## Appendix: Hopping energies of a dimerised chain from its gap and bond orders

**Problem.** Polyacetylene is modelled as an infinite, half-filled chain of noninteracting electrons at zero chemical potential,

$$H=-\sum_{j\sigma}\left(t_1a^\dagger_{j\sigma}b_{j\sigma}+t_2a^\dagger_{j+1,\sigma}b_{j\sigma}+\text{h.c.}\right),\qquad t_1>t_2>0 .$$

The hoppings are to be inferred from the following rounded ground-state data, made for this exercise, with independent errors.

| Quantity | Value | Standard error |
|---|---|---|
| Gap $\Delta$ | 1.50 eV | $\sigma_\Delta$ = 0.03 eV |
| Bond order $p_1=\sum_\sigma\langle a^\dagger_{j\sigma}b_{j\sigma}\rangle$ | 0.84 | $\sigma_p$ = 0.01 |
| Bond order $p_2=\sum_\sigma\langle a^\dagger_{j+1,\sigma}b_{j\sigma}\rangle$ | 0.41 | $\sigma_p$ = 0.01 |

**Green's functions.** Let $[A,B]_\eta=AB+\eta BA$, with $\eta=+1$ for the anticommutator and $-1$ for the commutator. For eigenstates with energies $E_n$ and grand-canonical weights $w_n\propto e^{-\beta E_n}$, $\beta=1/k_BT$, define at complex energy $z$

$$\langle\langle A;B\rangle\rangle_z=\sum_{ln}\frac{(w_l+\eta w_n)A_{ln}B_{nl}}{z-\omega_{nl}},\qquad\omega_{nl}=E_n-E_l .$$

Since $[A,H]_{ln}=\omega_{nl}A_{ln}$, Zubarev's equation of motion follows:

$$z\langle\langle A;B\rangle\rangle_z=\langle[A,B]_\eta\rangle+\langle\langle[A,H];B\rangle\rangle_z .\tag{1}$$

Each factor $1/(z-\omega_{nl})$ jumps by $-2\pi i\,\delta(\omega-\omega_{nl})$ across the real axis, and $w_l+\eta w_n=w_n(e^{\beta\omega_{nl}}+\eta)$. This gives the spectral theorem,

$$\langle BA\rangle=\frac{i}{2\pi}\int d\omega\,\frac{\langle\langle A;B\rangle\rangle_{\omega+i0}-\langle\langle A;B\rangle\rangle_{\omega-i0}}{e^{\beta\omega}+\eta}.\tag{2}$$

For $\eta=-1$, terms with $E_l=E_n$ drop out of the Green's function, and their sum $\sum w_nA_{ln}B_{nl}$ must be added to the right side.

**Forward problem.** Take $\eta=+1$, suppress spin, and expand $a_j,b_j$ in waves $e^{ikj}$. With $f_k=t_1+t_2e^{-ik}$, the commutators are $[a_k,H]=-f_kb_k$ and $[b_k,H]=-f_k^*a_k$. Equation (1) closes on $G_a=\langle\langle a_k;a_k^\dagger\rangle\rangle$ and $G_b=\langle\langle b_k;a_k^\dagger\rangle\rangle$:

$$zG_a=1-f_kG_b,\qquad zG_b=-f_k^*G_a,\qquad G_b=\frac{-f_k^*}{z^2-|f_k|^2}.$$

The poles $\pm|f_k|$ give $\Delta=2(t_1-t_2)$, and Eq. (2) yields

$$\langle a_k^\dagger b_k\rangle=\frac{f_k^*}{2|f_k|}\tanh\frac{\beta|f_k|}{2}.$$

For $\beta\to\infty$, summing both spins,

$$p_{1,2}=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\frac{t_{1,2}+t_{2,1}\cos k}{|f_k|}.$$

Write $t_{1,2}=t_0(1\pm u)$ and $\theta=k/2$, so that $|f_k|=2t_0s$ with $s=(\cos^2\theta+u^2\sin^2\theta)^{1/2}$. The difference $D=p_1-p_2$ and sum $S=p_1+p_2$ are independent of $t_0$:

$$D(u)=\frac{4u}{\pi}\int_0^{\pi/2}\frac{\sin^2\theta}{s}\,d\theta=\frac{4u}{\pi}\,\frac{\mathrm K(m)-\mathrm E(m)}{m},\qquad S(u)=\frac4\pi\int_0^{\pi/2}\frac{\cos^2\theta}{s}\,d\theta .$$

Here $\mathrm K,\mathrm E$ are the complete elliptic integrals with parameter $m=1-u^2$.

**Inversion.** Differentiation gives

$$D'(u)=\frac4\pi\int_0^{\pi/2}\frac{\sin^2\theta\cos^2\theta}{s^3}\,d\theta>0,\qquad S'(u)=-uD'(u).$$

Thus $D$ rises monotonically from 0 to 1 on $0<u<1$, and the datum $D$ = 0.43 has the unique solution $u$ = 0.143. The gap $\Delta=4t_0u$ then fixes

$$t_{1,2}=\frac{\Delta}{4}\left(\frac1u\pm1\right),$$

so $t_1$ = 3.00 eV and $t_2$ = 2.25 eV.

**Errors.** To first order in the data errors, $du=(dp_1-dp_2)/D'$. With $D'$ = 1.80, the standard error is $\sigma_u=\sqrt2\,\sigma_p/D'$ = 0.008. From $dt_i=t_i\,d\Delta/\Delta-t_0\,du/u$ and the independence of $\Delta$ and $u$,

$$\operatorname{cov}(t_i,t_j)=t_it_j\left(\frac{\sigma_\Delta}{\Delta}\right)^2+\left(\frac{t_0\sigma_u}{u}\right)^2 .$$

The standard errors of $t_1$ and $t_2$ are 0.16 eV and 0.15 eV, with correlation coefficient 0.996. The second term, which comes from the bond orders, dominates both variances. It shifts both hoppings equally and cancels in $t_1-t_2$, whose error is $\sigma_\Delta/2$ = 0.015 eV.

**Consistency.** The unused sum tests the model, which predicts $S(u)$ = 1.249 against the given 1.25. Equal errors make $p_1+p_2$ and $p_1-p_2$ uncorrelated. Because $S'=-uD'$, the residual $p_1+p_2-S(u)$ has standard error $\sigma_p\sqrt{2(1+u^2)}$ = 0.014. The residual is smaller than this, so one pair of hoppings reproduces all three data within their errors.

The difference $D$ and sum $S$ of the ground-state bond orders, both independent of $t_0$, are plotted against $u$, with the given values as horizontal lines. The rising curve $D(u)$ crosses its datum 0.43 only once, at $u$ = 0.143, and at this same $u$ the curve $S(u)$ lies within the error of its datum 1.25. Since $S'=-uD'$, the sum is nearly flat there, so it says little about $u$ and serves instead as a test of the model.

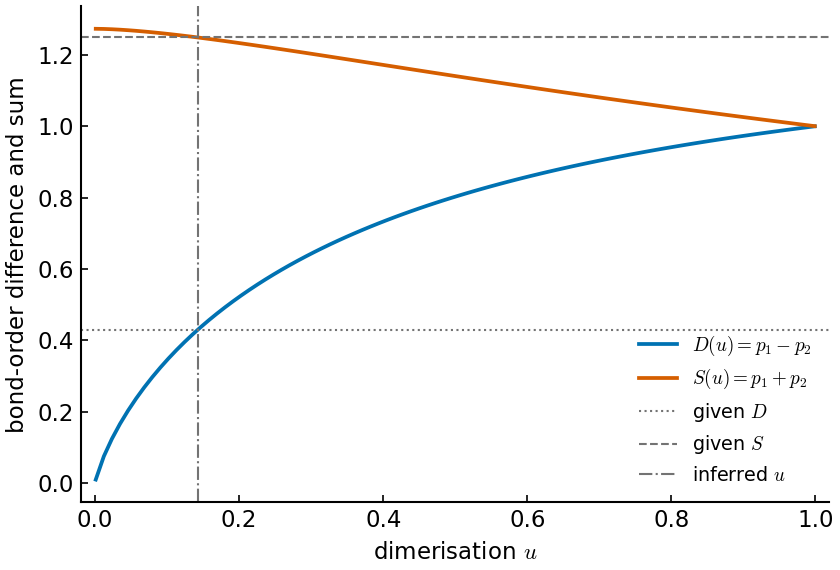

